\section{Static multipole polarisabilities of the 1s state}

An electron bound in the 1s state of a nucleus of charge $Z$ responds to a static multipole field of order $l$ with the energy shift $-\tfrac12\alpha_l F_l^2$, where
\begin{equation}
\alpha_l=\frac{(l+2)\,(2l+1)!}{l\,2^{2l}\,Z^{2l+2}},\qquad l=1,2,3,\dots
\label{eq:result}
\end{equation}
The derivation solves the first-order wave equation in closed form, so that no sum over excited states is needed. For $Z=1$ the dipole and quadrupole values fix the long-range potential between a hydrogen atom and a proton through order $R^{-6}$.

\subsection{Premises and conventions}

\begin{enumerate}
\item The electron is non-relativistic and spin is left out. The nucleus is a fixed point charge at the origin.
\item Atomic units are used: lengths in $a_0$, energies in $E_h$, and $\hbar=m_e=e=1$. The unperturbed Hamiltonian is
\begin{equation}
H_0=-\tfrac12\nabla^2-\frac{Z}{r}.
\end{equation}
\item The perturbation is axially symmetric and of a single multipole order $l\ge1$:
\begin{equation}
V_l=-F_l\,r^l P_l(\cos\theta).
\label{eq:V}
\end{equation}
Here $P_l$ is the Legendre polynomial with $P_l(1)=1$, and $F_l$ is a constant field strength.
\item The polarisability is defined by the second-order energy,
\begin{equation}
E^{(2)}=-\tfrac12\,\alpha_l F_l^2 .
\label{eq:def}
\end{equation}
\item Energies are coefficients of the formal Rayleigh--Schr\"odinger series. The corrections to the wave function are chosen orthogonal to the unperturbed state.
\end{enumerate}

The normalised 1s state and its energy are
\begin{equation}
\psi_0=\sqrt{\frac{Z^3}{\pi}}\;e^{-Zr},\qquad E_0=-\frac{Z^2}{2}.
\end{equation}
Angle brackets without further labels denote the average over $\psi_0^2$.

\subsection{The equations of first and second order}

Write $\psi=\psi_0+\psi_1+\psi_2+\dots$ and $E=E_0+E^{(1)}+E^{(2)}+\dots$, with the index counting powers of $V_l$. Collecting equal powers in the Schr\"odinger equation gives
\begin{align}
(H_0-E_0)\psi_1&=-(V_l-E^{(1)})\psi_0,\\
(H_0-E_0)\psi_2&=-(V_l-E^{(1)})\psi_1+E^{(2)}\psi_0 .
\end{align}
Project the first equation on $\psi_0$. The left side vanishes because $H_0$ is Hermitian, so $E^{(1)}=\langle V_l\rangle$. The density $\psi_0^2$ is spherical, and the angular average of $P_l$ is zero for $l\ge1$. Hence $E^{(1)}=0$. Projecting the second equation on $\psi_0$ then gives
\begin{equation}
E^{(2)}=\langle\psi_0|V_l|\psi_1\rangle .
\label{eq:E2}
\end{equation}
The task is therefore to find one function, $\psi_1$.

\subsection{Removing the Coulomb potential}

Set $\psi_1=f\psi_0$ with a real function $f$. The product rule for the Laplacian gives
\begin{equation}
(H_0-E_0)(f\psi_0)=f\,(H_0-E_0)\psi_0-\tfrac12\psi_0\nabla^2f-\nabla f\cdot\nabla\psi_0 .
\end{equation}
The first term on the right is zero. Since $\nabla\psi_0=-Z\psi_0\,\hat{\mathbf r}$, the rest is
\begin{equation}
(H_0-E_0)(f\psi_0)=\psi_0\left(-\tfrac12\nabla^2f+Z\frac{\partial f}{\partial r}\right).
\label{eq:reduced}
\end{equation}
The Coulomb potential has dropped out. With \eqref{eq:V} and $E^{(1)}=0$, the first-order equation becomes
\begin{equation}
-\tfrac12\nabla^2f+Z\frac{\partial f}{\partial r}=F_l\,r^lP_l(\cos\theta).
\end{equation}
Both operators on the left preserve the angular factor, so put $f=F_l\,g(r)\,P_l(\cos\theta)$. The radial equation is
\begin{equation}
-\tfrac12\left(g''+\frac{2}{r}g'-\frac{l(l+1)}{r^2}g\right)+Zg'=r^l .
\label{eq:radial}
\end{equation}

\subsection{A polynomial solution with two terms}

Let $D$ be the operator on the left of \eqref{eq:radial}. Acting on a power it gives
\begin{equation}
D\,r^n=\tfrac12\bigl[l(l+1)-n(n+1)\bigr]r^{n-2}+Zn\,r^{n-1}.
\label{eq:power}
\end{equation}
To produce the source $r^l$ from the second term, take $n=l+1$. The bracket in \eqref{eq:power} is then $l(l+1)-(l+1)(l+2)=-2(l+1)$, so
\begin{equation}
D\,r^{l+1}=-(l+1)\,r^{l-1}+Z(l+1)\,r^l .
\end{equation}
The unwanted power $r^{l-1}$ can be cancelled by a term with $n=l$. For this power the bracket in \eqref{eq:power} vanishes, because $r^lP_l$ solves Laplace's equation, and
\begin{equation}
D\,r^l=Zl\,r^{l-1}.
\end{equation}
No further power is generated. Inserting $g=a\,r^l+b\,r^{l+1}$ and comparing coefficients gives
\begin{align}
r^l:&\quad Z(l+1)\,b=1,\\
r^{l-1}:&\quad Zl\,a-(l+1)\,b=0 .
\end{align}
The first condition gives $b=1/[Z(l+1)]$, and the second then gives $a=1/(Z^2l)$. The solution is
\begin{equation}
\psi_1=\frac{F_l}{Z^2}\left(\frac{r^l}{l}+\frac{Z\,r^{l+1}}{l+1}\right)P_l(\cos\theta)\,\psi_0 .
\label{eq:psi1}
\end{equation}
It is regular at the origin, it decays exponentially, and it is orthogonal to $\psi_0$ because $l\ge1$.

\paragraph{Uniqueness.} Equation \eqref{eq:reduced} can also be written as
\begin{equation}
(H_0-E_0)(f\psi_0)=-\frac{1}{2\psi_0}\nabla\cdot\left(\psi_0^2\nabla f\right).
\end{equation}
Multiply by $f\psi_0$ and integrate by parts. For an $f$ that is regular at the origin and grows, with its gradient, no faster than a power of $r$, the surface term vanishes and
\begin{equation}
\langle f\psi_0|H_0-E_0|f\psi_0\rangle=\tfrac12\left\langle|\nabla f|^2\right\rangle .
\label{eq:grad}
\end{equation}
Suppose that two solutions of this class differ by $\delta\,\psi_0$. Then $(H_0-E_0)(\delta\psi_0)=0$, and \eqref{eq:grad} forces $\nabla\delta=0$. A constant $\delta$ orthogonal to $\psi_0$ in the sense $\langle\delta\rangle=0$ is zero. Equation \eqref{eq:psi1} is thus the unique solution in this class.

\subsection{The second-order energy}

Insert \eqref{eq:V} and \eqref{eq:psi1} into \eqref{eq:E2}. The angular and radial averages separate. The orthogonality relation of the Legendre polynomials,
\begin{equation}
\frac12\int_{-1}^{1}P_l(x)P_{l'}(x)\,dx=\frac{\delta_{ll'}}{2l+1},
\label{eq:legendre}
\end{equation}
supplies the angular factor, and with \eqref{eq:def}
\begin{equation}
\alpha_l=\frac{2}{2l+1}\left[\frac{\langle r^{2l}\rangle}{Z^2l}+\frac{\langle r^{2l+1}\rangle}{Z(l+1)}\right].
\label{eq:moments}
\end{equation}
The sign is positive: $V_l$ carries a minus sign, $\psi_1$ a plus sign, and the definition \eqref{eq:def} a second minus sign.

The radial moments follow from the integral for the factorial,
\begin{equation}
\langle r^k\rangle=4Z^3\int_0^\infty r^{k+2}e^{-2Zr}\,dr=\frac{(k+2)!}{2\,(2Z)^k}.
\label{eq:rk}
\end{equation}
For the two moments required,
\begin{equation}
\langle r^{2l}\rangle=\frac{(2l+2)!}{2(2Z)^{2l}},\qquad
\langle r^{2l+1}\rangle=\frac{2l+3}{2Z}\,\langle r^{2l}\rangle .
\end{equation}
Equation \eqref{eq:moments} becomes
\begin{equation}
\alpha_l=\frac{(2l+2)!}{(2l+1)\,2^{2l}Z^{2l+2}}\left[\frac1l+\frac{2l+3}{2(l+1)}\right].
\end{equation}
Over a common denominator the bracket is
\begin{equation}
\frac{2(l+1)+l(2l+3)}{2l(l+1)}=\frac{2l^2+5l+2}{2l(l+1)}=\frac{(2l+1)(l+2)}{2l(l+1)} .
\end{equation}
The factor $2l+1$ cancels. Because $(2l+2)!=2(l+1)(2l+1)!$, the factor $2(l+1)$ cancels as well, and what remains is \eqref{eq:result}.

The power of $Z$ agrees with scaling. With $\boldsymbol\rho=Z\mathbf r$ the Hamiltonian becomes $Z^2$ times that of $Z=1$, and $r^l$ becomes $Z^{-l}\rho^l$. Two factors of the perturbation divided by one energy give $Z^{-2l-2}$.

\subsection{A lower bound as a check}

The same machinery gives a bound that tests both the sign and the size of the result. For $F_l=1$ define
\begin{equation}
J[f]=\langle f\psi_0|H_0-E_0|f\psi_0\rangle+2\langle fV_l\rangle .
\end{equation}
Write $f=f_1+\delta$, where $f_1\psi_0$ is the solution \eqref{eq:psi1}. The terms linear in $\delta$ cancel by the first-order equation. The terms without $\delta$ give $-\langle f_1V_l\rangle+2\langle f_1V_l\rangle=E^{(2)}$. With \eqref{eq:grad},
\begin{equation}
J[f]=E^{(2)}+\tfrac12\langle|\nabla\delta|^2\rangle\ge E^{(2)},
\end{equation}
and therefore $\alpha_l\ge-2J[f]$ for every trial function of the class stated above.

Take $f=c\,r^lP_l$. This function is harmonic apart from the constant $c$, so $|\nabla f|^2=\tfrac12\nabla^2f^2$. The angular average of $f^2$ is $c^2r^{2l}/(2l+1)$, and $\nabla^2r^{2l}=2l(2l+1)r^{2l-2}$. The angular average of $|\nabla f|^2$ is thus $c^2l\,r^{2l-2}$, and
\begin{equation}
J=\frac{c^2l}{2}\langle r^{2l-2}\rangle-\frac{2c}{2l+1}\langle r^{2l}\rangle .
\end{equation}
Minimising over $c$ and using \eqref{eq:rk} gives
\begin{equation}
\alpha_l\ge\frac{4\langle r^{2l}\rangle^2}{l(2l+1)^2\langle r^{2l-2}\rangle}
=\frac{2(l+1)^2(2l)!}{l\,2^{2l}Z^{2l+2}} .
\label{eq:bound}
\end{equation}
The ratio of this bound to \eqref{eq:result} is
\begin{equation}
\frac{2(l+1)^2}{(l+2)(2l+1)}=\frac{2l^2+4l+2}{2l^2+5l+2}<1,
\end{equation}
as it must be. The term $r^{l+1}$ in \eqref{eq:psi1} accounts for the difference. For $Z=1$ the values in atomic units are:

\begin{center}
\begin{tabular}{ccc}
\hline
$l$ & lower bound \eqref{eq:bound} & $\alpha_l$ from \eqref{eq:result}\\
\hline
1 & 4.00 & 4.50\\
2 & 13.50 & 15.00\\
3 & 120.00 & 131.25\\
\hline
\end{tabular}
\end{center}

\subsection{From polarisabilities to the H + proton potential}

Consider one hydrogen atom and one proton in a hydrogen process plasma, treated as an isolated pair with both nuclei clamped at a distance $R$. The electron belongs to the atom at the origin, and the proton lies on the positive $z$ axis. The interaction is the proton--proton repulsion plus the attraction of the electron to the distant proton. For $r<R$ the generating function of the Legendre polynomials gives
\begin{equation}
\frac1R-\frac{1}{|\mathbf R-\mathbf r|}=-\sum_{l=1}^{\infty}\frac{r^l}{R^{l+1}}P_l(\cos\theta).
\end{equation}
The monopole term has cancelled because the atom is neutral. The long-range potential $U(R)$ is here defined as the formal perturbation series in $1/R$ that follows when this multipole form, cut off at any order $L\ge2$, is used for all $r$. Exchange of the electron between the two protons is excluded by this definition.

Each multipole term has the form \eqref{eq:V} with
\begin{equation}
F_l=\frac{1}{R^{l+1}} .
\end{equation}
A contribution of order $n$ in the interaction contains $n$ such factors, and each factor carries at least $R^{-2}$. The orders can be examined one by one.
\begin{itemize}
\item \emph{First order.} Every term vanishes, since $\langle r^lP_l\rangle=0$ for $l\ge1$.
\item \emph{Second order.} The response to a multipole $l'$ is proportional to $P_{l'}$. By \eqref{eq:legendre} it has no overlap with $r^lP_l\psi_0$ for $l\ne l'$. The cross terms vanish, and each $l$ contributes $-\tfrac12\alpha_lR^{-2l-2}$.
\item \emph{Third order.} The lowest power is $R^{-6}$, and it requires three dipole factors. The reflection $z\to-z$ leaves $H_0$ unchanged and reverses the dipole operator, so the third-order dipole energy equals its own negative and is zero. The next power is $R^{-7}$.
\item \emph{Fourth and higher orders.} The powers begin at $R^{-8}$.
\end{itemize}
Through order $R^{-6}$ the second-order terms with $l=1$ and $l=2$ are thus the complete result. With $\alpha_1=9/2$ and $\alpha_2=15$, and with the units restored,
\begin{equation}
U(R)=-E_h\left[\frac94\left(\frac{a_0}{R}\right)^4+\frac{15}{2}\left(\frac{a_0}{R}\right)^6\right]+O(R^{-7}).
\label{eq:U}
\end{equation}
The zero of energy is the separated pair. Both terms are attractive, and the quadrupole term relative to the dipole term is
\begin{equation}
\frac{\alpha_2}{\alpha_1}\left(\frac{a_0}{R}\right)^2=\frac{10}{3}\left(\frac{a_0}{R}\right)^2 .
\label{eq:ratio}
\end{equation}

\subsection{Numerical illustration}

Let the proton be at $R=1.2$ nm from the nucleus of the atom, which is $R/a_0=22.68$. The two terms of \eqref{eq:U} are
\begin{align}
-\tfrac94E_h\left(\frac{a_0}{R}\right)^4&=-231.53\ \mu\mathrm{eV},\\
-\tfrac{15}{2}E_h\left(\frac{a_0}{R}\right)^6&=-1.50\ \mu\mathrm{eV}.
\end{align}
Their sum, the potential through order $R^{-6}$, is
\begin{equation}
U=-233.03\ \mu\mathrm{eV}.
\end{equation}
The quadrupole term is 0.648 per cent of the dipole term, in agreement with \eqref{eq:ratio}.

The quadrupole term falls more steeply with distance than the dipole term. The figure shows the magnitudes of these two attractive terms of \eqref{eq:U} against $R$ on logarithmic axes, for a hydrogen atom with $Z=1$. The vertical line marks the distance of 1.2 nm used above.

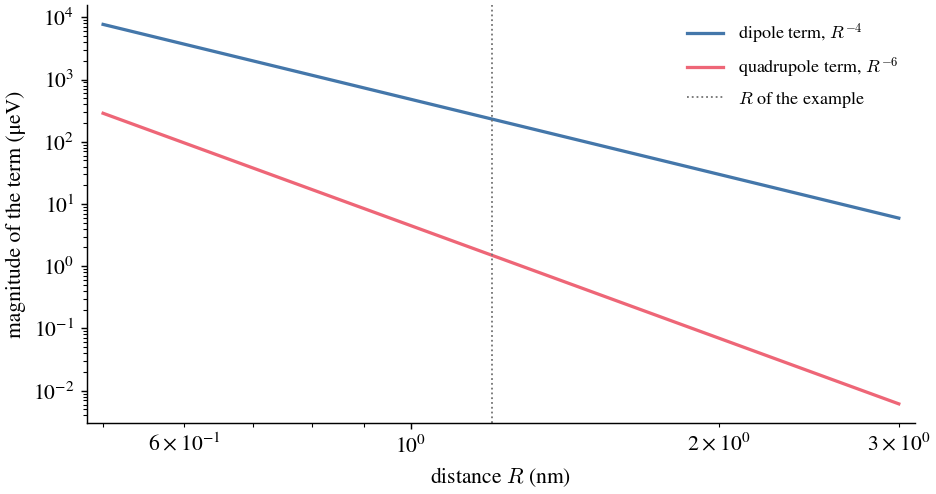

